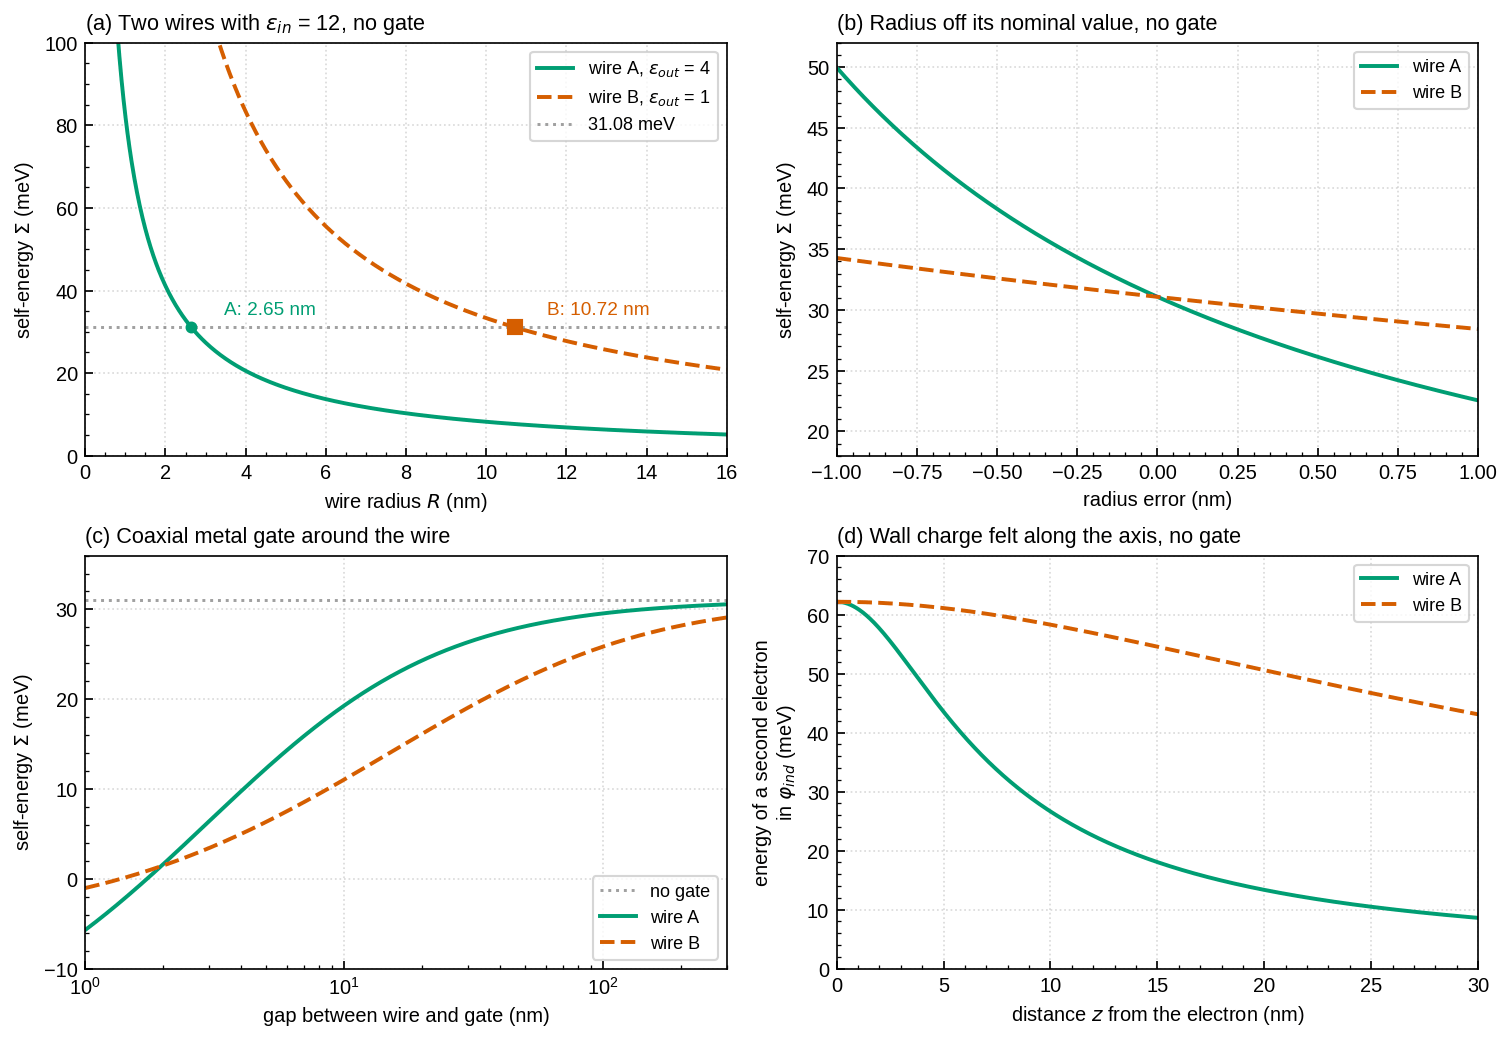

You probably know the dielectric sphere with an electron at its centre. The charge induced on its wall sits at distance $R$ from the electron, giving a self-energy $\Sigma\propto Q/R$, where $Q$ is the total wall charge. An electron on the axis of a long wire keeps the $1/R$ law, but its wall charge spreads along the wire.

Both wires here have permittivity 12 inside. Outside it is 4 for A and 1 for B, so by Gauss's law $Q$ is $\frac14-\frac1{12}=0.167$ and $1-\frac1{12}=0.917$ electron charges. For equal $\Sigma$, two spheres would need radii in the ratio $0.917/0.167\approx5.5$. The marked wires in (a) need only $10.72/2.65\approx4.0$.

Panel (d) shows why. In the sphere, the wall's potential would be uniform throughout the interior. In the wires it falls with distance, and more slowly for B even when measured in radii: compare B at 30 nm with A at 7.4 nm, both about 2.8 radii out, as fractions of their common starting value. B's wall charge is more spread out, so each part of it counts for less at the electron.

Suppose you want $\Sigma$ near 31 meV. The choice depends on what must be tolerated:

- **Uncertain radius, no gate: choose B.** Between errors of −0.5 and +0.5 nm in (b), A changes by about 12 meV. Read off B's change over the same interval.
- **A metal gate around the wire: choose A.** To keep $\Sigma$ above 28 meV in (c), A needs a gap of about 50 nm, and B more than three times that.
- **Several electrons in one wire, no gate: choose A** if they should disturb each other little. Their direct repulsion inside is the same in both wires; the difference is the wall's share in (d).

These are classical energies of a point charge on the axis. Confinement energy also depends on radius and must be added before you fix a level position.